# Why do the surface and diffusion delays of an annealed oxide film add exactly?

**Question**

I am modelling oxygen uptake in a zinc tin oxide channel film annealed in low-pressure oxygen. The film has thickness $L$. Oxygen enters through the top face with exchange coefficient $k$, moves inside with diffusion coefficient $D$, and cannot cross the bottom face. The film starts with a uniform oxygen deficit.

If I integrate the remaining fraction of the mean deficit over all time, I am told the answer is

$$\tau=\frac{L}{k}+\frac{L^2}{3D}.$$

The concentration profile depends on $k$ and $D$ together, through a transcendental equation, so I don't see how such a plain sum can be exact. Can it be derived without solving for the profile? And is $\tau$ the time constant that I would read from the late exponential decay?

---

**Answer**

The sum is exact for the linear problem with a uniform starting deficit. The proof needs one weight function, a quadratic in depth, and no solution for the profile. The late decay constant is a different quantity, and it is longer than $\tau$.

## Premises and conventions

Let $x$ run from the blocked bottom face, $x=0$, to the exposed face, $x=L$. Let $c(x,t)$ be the concentration of oxygen atoms. The premises are:

1. Transport is one-dimensional, and $L$, $D$ and $k$ are positive constants. Here $D$ is the chemical diffusion coefficient, which relates the net oxygen flux to the gradient of $c$.
2. Temperature and oxygen pressure are constant from $t=0$ on, so the equilibrium concentration $c_{\rm eq}$ is constant too.
3. The oxygen flux into the film through the top face is $k\,[c_{\rm eq}-c(L,t)]$.
4. The initial concentration is uniform, $c(x,0)=c_0\neq c_{\rm eq}$.

Define the normalised disequilibrium and its mean over the thickness:

$$u(x,t)=\frac{c_{\rm eq}-c(x,t)}{c_{\rm eq}-c_0},\qquad m(t)=\frac1L\int_0^L u(x,t)\,dx .$$

Fick's law and conservation of oxygen then give

$$\partial_t u=D\,\partial_x^2u,\qquad \partial_xu(0,t)=0,\qquad -D\,\partial_xu(L,t)=k\,u(L,t),\qquad u(x,0)=1 .$$

The third relation follows because the flux entering at the top is $+D\,\partial_x c(L,t)$, and $\partial_x c=-(c_{\rm eq}-c_0)\,\partial_x u$. The solution of this linear problem is smooth for $t>0$ and approaches its initial profile in mean square as $t\to0^+$. The quantity sought is $\tau=\int_0^\infty m\,dt$.

## Step 1: the integral converges

Let $E(t)=\int_0^L u^2dx$. Differentiating, integrating by parts and using both boundary conditions gives

$$\frac{dE}{dt}=2D\int_0^L u\,\partial_x^2u\,dx=-2k\,u(L,t)^2-2D\int_0^L(\partial_xu)^2dx .$$

To compare the right side with $E$, write $u(x,t)=u(L,t)-\int_x^L\partial_{x'}u\,dx'$. The inequality $(a-b)^2\le 2a^2+2b^2$ and the Cauchy–Schwarz inequality give

$$u(x,t)^2\le 2u(L,t)^2+2(L-x)\int_0^L(\partial_{x'}u)^2dx' .$$

Integration over $x$ yields

$$E\le 2L\,u(L,t)^2+L^2\int_0^L(\partial_xu)^2dx .$$

Choose $\gamma$ as the smaller of $k/(2L)$ and $D/L^2$. Then $2L\gamma\le k$ and $L^2\gamma\le D$, so $dE/dt\le-2\gamma E$. Since $E(0)=L$,

$$E(t)\le L\,e^{-2\gamma t},\qquad |m(t)|\le\sqrt{E(t)/L}\le e^{-\gamma t}.$$

The second bound is Cauchy–Schwarz again. The time integral of $m$ therefore converges.

## Step 2: find a weight that turns the mean into a time derivative

Look for a function $G(x)$, independent of time, such that

$$\frac{d}{dt}\int_0^L G\,u\,dx=-\int_0^L u\,dx=-L\,m(t).$$

If it exists, the time integral of $m$ follows from the initial and final states. Two integrations by parts give

$$\frac{d}{dt}\int_0^L G\,u\,dx=D\int_0^L G\,\partial_x^2u\,dx
=D\Big[G\,\partial_xu-G'u\Big]_0^L+D\int_0^L G''u\,dx .$$

The last integral has the required form if $DG''=-1$. The boundary terms must vanish:

- At $x=0$, $\partial_xu=0$, so the condition is $G'(0)=0$.
- At $x=L$, $D\,\partial_xu=-k\,u$, so the boundary term is $-[k\,G(L)+D\,G'(L)]\,u(L,t)$. The condition is $-D\,G'(L)=k\,G(L)$.

Integrating $DG''=-1$ from the bottom face gives $G'(x)=-x/D$. The condition at the top then reads $L=k\,G(L)$, so $G(L)=L/k$. A second integration gives

$$\boxed{G(x)=\frac Lk+\frac{L^2-x^2}{2D}}$$

## Step 3: integrate over time

Integrate the identity of Step 2 from $0$ to a finite time $t_s$, with $u(x,0)=1$:

$$\int_0^{t_s}m\,dt=\frac1L\int_0^L G(x)\,dx-\frac1L\int_0^L G(x)\,u(x,t_s)\,dx .$$

The last term is at most $G(0)\sqrt{E(t_s)/L}\le G(0)\,e^{-\gamma t_s}$ in magnitude, because $G$ is largest at $x=0$. It vanishes as $t_s\to\infty$. Hence

$$\tau=\frac1L\int_0^L\left[\frac Lk+\frac{L^2-x^2}{2D}\right]dx
=\frac Lk+\frac1{2D}\left(L^2-\frac{L^2}{3}\right),$$

$$\boxed{\tau=\frac Lk+\frac{L^2}{3D}}$$

No assumption was made about which process is slower.

## Why the two parts separate

Integrating the diffusion equation over the thickness gives the oxygen balance $L\,dm/dt=-k\,u(L,t)$. Integrating this over all time, with $m(0)=1$ and $m(\infty)=0$, gives

$$\int_0^\infty u(L,t)\,dt=\frac Lk .$$

So the surface delay is the time integral of the disequilibrium at the top face. It doesn't contain $D$, because the total oxygen that must cross that face is fixed. Subtracting it from $\tau$ leaves

$$\int_0^\infty[m(t)-u(L,t)]\,dt=\frac{L^2}{3D},$$

which is the accumulated difference between the film's mean and its top face. The profile at each instant depends on both coefficients, but these two time integrals separate.

## Why it is a mean exchange time

First, $0\le u\le1$. To show the lower bound, let $u_-=\min(u,0)$. Multiplying the diffusion equation by $u_-$ and integrating over $x$ gives

$$\frac12\frac{d}{dt}\int_0^L u_-^2dx=-k\,u_-(L,t)^2-D\int_0^L(\partial_xu_-)^2dx\le0 .$$

The integral starts at zero, so it stays there. For the upper bound, use $w=\max(u-1,0)$ in the same way. The surface term is then $-k\,u(L,t)\,w(L,t)\le0$, and $w$ stays zero as well.

The oxygen balance now shows that $-dm/dt=k\,u(L,t)/L\ge0$. Its time integral is 1, so it is a normalised distribution of the times at which the net exchange takes place. The mean of that distribution is

$$\int_0^\infty t\left(-\frac{dm}{dt}\right)dt=\big[-t\,m\big]_0^\infty+\int_0^\infty m\,dt=\tau,$$

where the bracket vanishes because $|m|\le e^{-\gamma t}$.

## What changes if the initial deficit is not uniform

Let the initial disequilibrium be $f(x)$, square-integrable and normalised to a mean of 1. Steps 1 to 3 carry over with $E(0)=\int_0^L f^2dx$, and give

$$\tau_f=\frac1L\int_0^L G\,f\,dx=\frac Lk+\frac1{2DL}\int_0^L(L^2-x^2)\,f(x)\,dx .$$

The surface part is unchanged. The bulk part depends on where the deficit starts. It tends to $L^2/(2D)$ for a deficit concentrated at the bottom face, and to zero for one concentrated at the top face. The factor $1/3$ belongs to the uniform start.

## The late exponential decay

Separation of variables gives modes $\cos(\beta_nx/L)\,e^{-t/\tau_n}$ with

$$\tau_n=\frac{L^2}{D\beta_n^2},\qquad \beta_n\tan\beta_n=\Lambda,\qquad \Lambda=\frac{kL}{D}.$$

For $\beta>0$, the product $\beta\tan\beta$ rises from 0 to infinity between $(n-1)\pi$ and $(n-\tfrac12)\pi$, and is negative between $(n-\tfrac12)\pi$ and $n\pi$. There is thus one root $\beta_n$ for each $n=1,2,\dots$ By the Sturm–Liouville theorem the modes are orthogonal and complete. Projecting the initial value 1 on them and averaging over the thickness gives

$$m(t)=\sum_{n=1}^\infty A_n e^{-t/\tau_n},\qquad
A_n=\frac{\left(\int_0^1\cos\beta_n s\,ds\right)^2}{\int_0^1\cos^2\beta_n s\,ds}
=\frac{2\Lambda^2}{\beta_n^2(\beta_n^2+\Lambda^2+\Lambda)} .$$

The last form follows from $\sin^2\beta_n=\Lambda^2/(\beta_n^2+\Lambda^2)$ and $\sin\beta_n\cos\beta_n=\Lambda\beta_n/(\beta_n^2+\Lambda^2)$.

All $A_n$ are positive, and they sum to $m(0)=1$. Integrating term by term gives $\tau=\sum_nA_n\tau_n$. The mean exchange time is therefore a weighted average of the mode times, and it is shorter than the longest of them, $\tau_1$. The late slope of $\ln m$ gives $\tau_1$, while the area under $m$ gives $\tau$.

## Numerical illustration: a zinc tin oxide film

Take a model zinc tin oxide film of thickness 40 nm, held at 623 K in oxygen at 10 Pa. The coefficients at this temperature and pressure are assumed to be $k=$ 10⁻⁹ cm/s and $D=$ 10⁻¹⁵ cm²/s. The initial deficit $c_{\rm eq}-c_0$ is assumed to be 10²⁰ oxygen atoms per cm³. The results below are those of the model.

**Gas supply.** Since $u\le1$, the film takes up at most $k(c_{\rm eq}-c_0)=$ 1.00 × 10¹¹ atoms per cm² and second. For an ideal gas in equilibrium at the film temperature, with molecular mass $M=$ 32 amu, kinetic theory gives an arrival rate of

$$\frac{2p}{\sqrt{2\pi M k_{\rm B}T}}$$

oxygen atoms per area and time. The factor 2 counts the atoms in each molecule. The value is 3.73 × 10¹⁹ atoms per cm² and second. This exceeds the largest uptake, so the assumed parameters respect the limit set by gas arrival.

**Mean exchange time.**

| Quantity | Value |
|---|---|
| Surface part, $L/k$ | 4000 s |
| Bulk part, $L^2/(3D)$ | 5330 s |
| Sum, $\tau$ | 9330 s |
| Slowest mode time, $\tau_1$ | 1.00 × 10⁴ s |

The two parts are equal at the thickness $3D/k=$ 30 nm. The film is thicker than that, so its bulk part is the larger one.

The straight line of the surface part and the parabola of the bulk part cross at $L=3D/k$, and the slowest mode time $\tau_1$ pulls visibly away above their sum $\tau$ as the film gets thicker. The four times are plotted against the film thickness $L$, with $k=$ 10⁻⁹ cm/s and $D=$ 10⁻¹⁵ cm²/s held fixed.

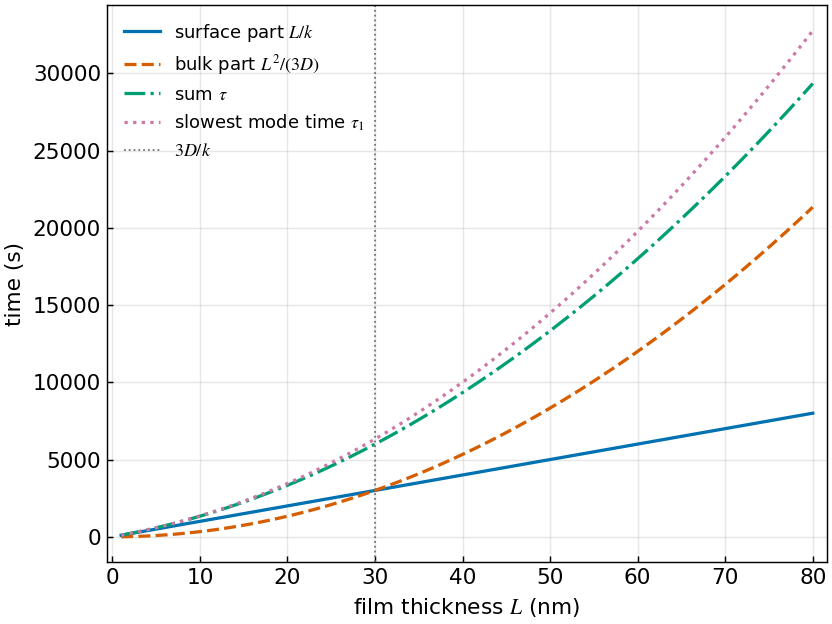

**Check by modes.** Here $\Lambda=$ 4, and the first root is $\beta_1=$ 1.265. The first six terms of $\sum_nA_n\tau_n$ add up to 9333.3 s, against 9333.3 s from the closed formula. The omitted terms are all positive, so the partial sum approaches $\tau$ from below.

**Stopping the anneal.** Suppose the anneal ends at $t_s=$ 20000 s. The mode sum gives a remaining mean disequilibrium of $m(t_s)=$ 0.126. The part of the area under $m$ that would lie beyond $t_s$ if the anneal continued follows from Step 3:

$$\tau-\int_0^{t_s}m\,dt=\frac1L\int_0^LG(x)\,u(x,t_s)\,dx .$$

Because $u\ge0$ and $G$ lies between $L/k$ and $L/k+L^2/(2D)$, this missing area is bounded by

$$\frac Lk\,m(t_s)\le\tau-\int_0^{t_s}m\,dt\le\left(\frac Lk+\frac{L^2}{2D}\right)m(t_s).$$

For the model film the bounds are 502 s and 1510 s, and the mode sum puts the missing area at 1260 s. The mean exchange time of this film, for an anneal continued to equilibrium, is $\tau=$ 9330 s.